## Appendix A. Classical saddle-point ionisation threshold

### A.1 Premises

A nonrelativistic, spinless electron moves in the field of a fixed point charge $Z>0$ and a uniform static electric field of strength $F>0$ directed along $+z$. Atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) are used, so energies are in hartrees $E_h$, lengths in Bohr radii $a_0$ and fields in $F_0=E_h/(ea_0)$. The electron has charge $-1$, and its potential energy is

$$V=-\frac{Z}{r}+Fz . \tag{A1}$$

The motion is classical: ionisation means that a trajectory starting near the nucleus reaches infinity, and tunnelling is excluded. Quantum numbers enter through the Bohr–Sommerfeld rule of Section A.3, and a state is followed as a function of $F$ at fixed quantum numbers. From Section A.3 onward the angular momentum about the field axis is $m=0$.

### A.2 The saddle and the threshold for an unshifted level

The gradient of (A1) is $\nabla V=(Zx/r^3,\;Zy/r^3,\;Zz/r^3+F)$. Its first two components vanish for $x=y=0$, and the third then vanishes for $z<0$ with $z^2=Z/F$. There is thus one stationary point, at $z=-r_s$, with

$$r_s=\sqrt{Z/F},\qquad V_s=-\frac{Z}{r_s}-Fr_s=-2\sqrt{ZF}. \tag{A2}$$

At this point the mixed second derivatives vanish, while $\partial_x^2V=\partial_y^2V=Z/r_s^3$ and $\partial_z^2V=-2Z/r_s^3$. The point is a minimum across the axis and a maximum along it, that is, a saddle.

Two inequalities show that $V_s$ is the threshold energy for escape. On the sphere $r=r_s$, with polar angle $\vartheta$,

$$V=V_s+Fr_s(1+\cos\vartheta)\ge V_s .$$

The kinetic energy cannot be negative, so an electron of energy $E<V_s$ that starts inside this sphere cannot cross it. On the negative $z$ axis,

$$V=V_s-\left(\sqrt{Z/r}-\sqrt{Fr}\right)^2\le V_s ,$$

so for $E>V_s$ an electron moving outward along that axis meets no turning point and escapes. Hence $E\ge V_s$ is necessary for ionisation, and above $V_s$ at least one trajectory ionises. For $E<0$, the equality $E=V_s$ defines the critical field

$$F_c=\frac{E^2}{4Z}. \tag{A3}$$

Here $E$ is the energy in the presence of the field. If the level is taken to be unshifted, and its energy is written as $E=-Z^2/(2n^{*2})$ in terms of an effective quantum number $n^*$, then

$$F_c=\frac{Z^3}{16\,n^{*4}}. \tag{A4}$$

The confinement argument uses the potential on the sphere $r=r_s$ and nowhere else. The necessary condition therefore carries over to any potential that equals (A1) outside a core of radius less than $r_s$, for which $n^*$ need not be an integer.

### A.3 Separation and the linear shift

The shift of a level in the pure Coulomb case follows from the parabolic coordinates $\xi=r+z$ and $\eta=r-z$. In these, $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$, and the distance from the axis is $\sqrt{\xi\eta}$. For $m=0$ the kinetic energy is $(\xi+\eta)(\dot\xi^2/\xi+\dot\eta^2/\eta)/8$. The momenta are then $p_\xi=(\xi+\eta)\dot\xi/(4\xi)$ and $p_\eta=(\xi+\eta)\dot\eta/(4\eta)$, and the Hamiltonian is

$$H=\frac{2\left(\xi p_\xi^2+\eta p_\eta^2-Z\right)}{\xi+\eta}+\frac{F}{2}(\xi-\eta).$$

Multiplying $H=E$ by $(\xi+\eta)/2$ gives

$$\left(\xi p_\xi^2-\frac{E\xi}{2}+\frac{F\xi^2}{4}\right)+\left(\eta p_\eta^2-\frac{E\eta}{2}-\frac{F\eta^2}{4}\right)=Z .$$

Each bracket contains one coordinate and its momentum. The Hamilton–Jacobi equation therefore separates, and the brackets are constants of the motion, $Z_1$ and $Z_2$, with $Z_1+Z_2=Z$. Solving for the momenta,

$$p_\xi^2=\frac{E}{2}+\frac{Z_1}{\xi}-\frac{F\xi}{4},\qquad p_\eta^2=\frac{E}{2}+\frac{Z_2}{\eta}+\frac{F\eta}{4}. \tag{A5}$$

For $E<0$, an orbit bound near the nucleus has $Z_1,Z_2>0$, and each coordinate oscillates between zero and the first zero of its momentum, $\xi_0$ or $\eta_0$. States are defined by the Bohr–Sommerfeld conditions

$$\int_0^{\xi_0}p_\xi\,d\xi=\pi\nu_1,\qquad \int_0^{\eta_0}p_\eta\,d\eta=\pi\nu_2,\qquad \nu_i=n_i+\tfrac12, \tag{A6}$$

with integers $n_1,n_2\ge0$. The principal quantum number is $n=\nu_1+\nu_2=n_1+n_2+1$, and we set $k=\nu_1-\nu_2=n_1-n_2$.

Write $E=-\kappa^2/2$ with $\kappa>0$. At $F=0$ the turning point is $\xi_0=4Z_1/\kappa^2$, and the substitution $\xi=\xi_0\sin^2\theta$ gives $p_\xi=(\kappa/2)\cot\theta$. Then

$$\int_0^{\xi_0}p_\xi\,d\xi=\kappa\xi_0\int_0^{\pi/2}\cos^2\theta\,d\theta=\frac{\pi Z_1}{\kappa}.$$

To first order in $F$, at fixed $\kappa$ and $Z_1$, the momentum changes by $-F\xi/(8p_\xi)$. The motion of the upper limit contributes nothing at this order, because $p_\xi$ vanishes there. The integral changes by

$$-\frac F8\int_0^{\xi_0}\frac{\xi\,d\xi}{p_\xi}=-\frac{F\xi_0^2}{2\kappa}\int_0^{\pi/2}\sin^4\theta\,d\theta=-\frac{3\pi FZ_1^2}{2\kappa^5}.$$

The $\eta$ integral follows by the replacements $Z_1\to Z_2$ and $F\to-F$. To first order, (A6) thus reads

$$\nu_1=\frac{Z_1}{\kappa}-\frac{3FZ_1^2}{2\kappa^5},\qquad \nu_2=\frac{Z_2}{\kappa}+\frac{3FZ_2^2}{2\kappa^5}.$$

In the terms proportional to $F$ we may insert the zero-field values $Z_i=\kappa\nu_i$ and $\kappa=Z/n$. Adding the two equations and using $\nu_1^2-\nu_2^2=nk$ gives $Z/\kappa=n+3Fn^4k/(2Z^3)$. Expanding $E=-\kappa^2/2$ then yields

$$E=-\frac{Z^2}{2n^2}+\frac{3nk}{2Z}F+O(F^2). \tag{A7}$$

The reddest state of a manifold, shifted furthest down, has $k=-(n-1)$. The bluest, shifted furthest up, has $k=n-1$.

### A.4 Saddle crossing of a linearly shifted level

In this section (A7) is truncated after the linear term. With $f=n^4F/Z^3$ and $q=k/n$, the condition $E=V_s$ becomes

$$-\frac12+\frac32\,qf=-2\sqrt f .$$

Multiplication by $-2/f$ turns this into $1/f-4/\sqrt f-3q=0$, a quadratic in $1/\sqrt f$ with roots $2\pm\sqrt{4+3q}$. As the field rises from zero, the level first meets the saddle at the smallest $f$, which belongs to the upper sign:

$$F_{\rm lin}=\frac{Z^3}{n^4\left(2+\sqrt{4+3k/n}\right)^2}. \tag{A8}$$

For $k=0$ this reproduces (A4) with $n^*=n$. For the reddest state,

$$F_{\rm lin}^{\rm red}=\frac{Z^3}{n^4\left(2+\sqrt{1+3/n}\right)^2}\;\simeq\;\frac{Z^3}{9n^4}\qquad(n\to\infty). \tag{A9}$$

The downward shift thus raises the critical field by a factor that tends to $16/9$. For the bluest state the square root in (A8) is $\sqrt{7-3/n}$, so for $n>1$ that state reaches the saddle energy at a lower field than an unshifted level.

### A.5 When reaching the saddle energy suffices

Conservation of $Z_2$ restricts escape further. By (A5), $p_\xi^2$ is negative at large $\xi$, so $\xi$ is bounded and escape must proceed along $\eta$. The function $p_\eta^2$ has its minimum at $\eta_b=2\sqrt{Z_2/F}$, where it equals $E/2+\sqrt{Z_2F}$. A barrier confines the electron as long as this minimum is negative, and it disappears at

$$E=-2\sqrt{Z_2F}. \tag{A10}$$

This is the saddle condition with $Z_2$ in place of $Z$. Since $Z_2<Z$, a state stays bound up to an energy above $V_s$.

Both integrals in (A6) increase with $E$, whereas raising $Z_1$ at fixed $Z$ increases the first and decreases the second. Their Jacobian with respect to $E$ and $Z_1$ is therefore nonzero, and the state continues smoothly in $F$ while the barrier exists. Its threshold $F_b$ is the field at which (A6) and (A10) hold together.

At that field $p_\eta^2=(Z_2/\eta)(1-\eta/\eta_b)^2$ and $\eta_0=\eta_b$, so

$$\pi\nu_2=\sqrt{Z_2}\int_0^{\eta_b}\left(1-\frac{\eta}{\eta_b}\right)\frac{d\eta}{\sqrt\eta}=\frac43\sqrt{Z_2\eta_b}. \tag{A11}$$

With $\xi=\eta_bu$ and $\sigma=Z_1/Z_2$, the other momentum obeys $p_\xi^2=(Z_2/\eta_b)(\sigma/u-2-u)$. Hence $\pi\nu_1=\sqrt{Z_2\eta_b}\,G(\sigma)$, where

$$G(\sigma)=\int_0^{u_0}\sqrt{\frac{\sigma}{u}-2-u}\;du=\frac{\pi}{2}\,u_0\sqrt{2+u_0}\;{}_2F_1\!\left(-\tfrac12,\tfrac12;2;-\frac{u_0}{2+u_0}\right)$$

and $u_0=\sqrt{1+\sigma}-1$. The second form follows from the factorisation $\sigma-2u-u^2=(u_0-u)(u+u_0+2)$ and Euler's integral for the hypergeometric function. Dividing by (A11) gives

$$\frac34\,G(\sigma)=\frac{\nu_1}{\nu_2}. \tag{A12}$$

The integrand and the upper limit of $G$ both grow with $\sigma$, and $G$ runs from zero to infinity, so (A12) has one root. Raising (A11) to the fourth power and inserting $\eta_b^2=4Z_2/F$ and $Z_2=Z/(1+\sigma)$ gives

$$F_b=\frac{2^{10}}{(3\pi)^4}\,\frac{Z^3}{\nu_2^4\,(1+\sigma)^3}. \tag{A13}$$

For the reddest state $\nu_1/\nu_2=1/(2n-1)$. As $n\to\infty$, $\sigma\to0$ and $Z_2\to Z$, so (A10) becomes the saddle condition (A3), which is then sufficient as well as necessary. In this limit $n^4F_b/Z^3$ tends to $2^{10}/(3\pi)^4$, equal to 0.130. This coefficient and the $1/9$ of (A9) both place the level at the saddle energy. They differ because (A9) keeps the shift to first order, whereas (A13) solves (A6) without expansion in $F$.

For the bluest state $\nu_1/\nu_2=2n-1$, so $\sigma\to\infty$ as $n\to\infty$. The substitution $u=\sqrt\sigma\,v$ gives

$$G\simeq\sigma^{3/4}\int_0^1\sqrt{1/v-v}\;dv=\tfrac12B\,\sigma^{3/4},$$

where $B$ is the Euler beta function $B(\tfrac14,\tfrac32)$. Equation (A12) then gives $\nu_2^4\sigma^3\simeq(8n/3B)^4$, and $n^4F_b/Z^3$ tends to $B^4/(4\pi^4)$, equal to 0.383.

### A.6 Red and blue hydrogen states at $n$ = 20

Take $Z$ = 1, $n$ = 20 and $m=0$. The field unit $F_0$ is 5.142 × 10⁹ V/cm. The zero-field energy is −34.0 meV, and (A4) puts the critical field of an unshifted level at 2009 V/cm. Equations (A8), (A12), (A13), (A10) and (A2) give the following values for the two extreme states.

| Quantity | Reddest, $n_1=0$ | Bluest, $n_2=0$ |
|---|---|---|
| $n^4F_{\rm lin}$ (atomic units) | 0.106 | 0.0469 |
| $F_{\rm lin}$ (V/cm) | 3405 | 1508 |
| $\sigma$ at threshold | 0.0309 | 101 |
| $Z_2$ at threshold | 0.970 | 0.00983 |
| $n^4F_b$ (atomic units) | 0.131 | 0.315 |
| $F_b$ (V/cm) | 4213 | 10132 |
| $E$ at $F_b$ (meV) | -48.5 | -7.6 |
| $V_s$ at $F_b$ (meV) | -49.3 | -76.4 |

For the red state the large-$n$ form $1/(9n^4)$ gives 3571 V/cm, which is 15 % below $F_b$. This state ionises when its energy is 0.74 meV above the saddle. The blue state reaches the saddle energy first in the linear approximation, but its small $Z_2$ keeps the $\eta$ barrier closed until it lies 68.8 meV above the saddle. Its classical ionisation field is 2.40 times that of the red state.

The critical field is plotted across the whole manifold with $n$ = 20, $Z$ = 1 and $m=0$, with $k$ treated as continuous from the reddest state on the left to the bluest on the right. The saddle estimate $F_{\rm lin}$ falls with $k$ and passes through the unshifted value of 2009 V/cm at $k=0$, whereas the threshold $F_b$, at which the $\eta$ barrier disappears, rises and lies above both throughout. The ratio $F_b/F_{\rm lin}$ grows from 1.2 at the red end to 6.7 at the blue end, so the saddle criterion is a fair guide only for the red states.

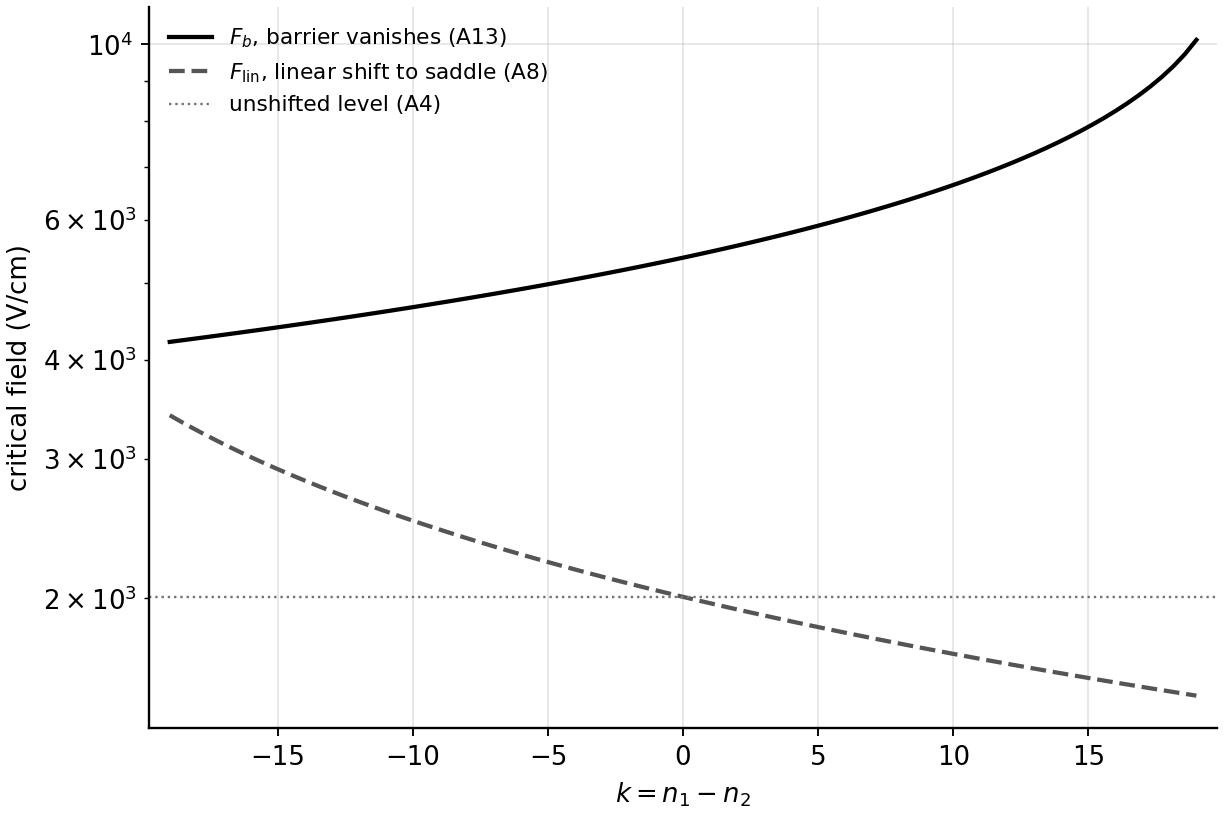

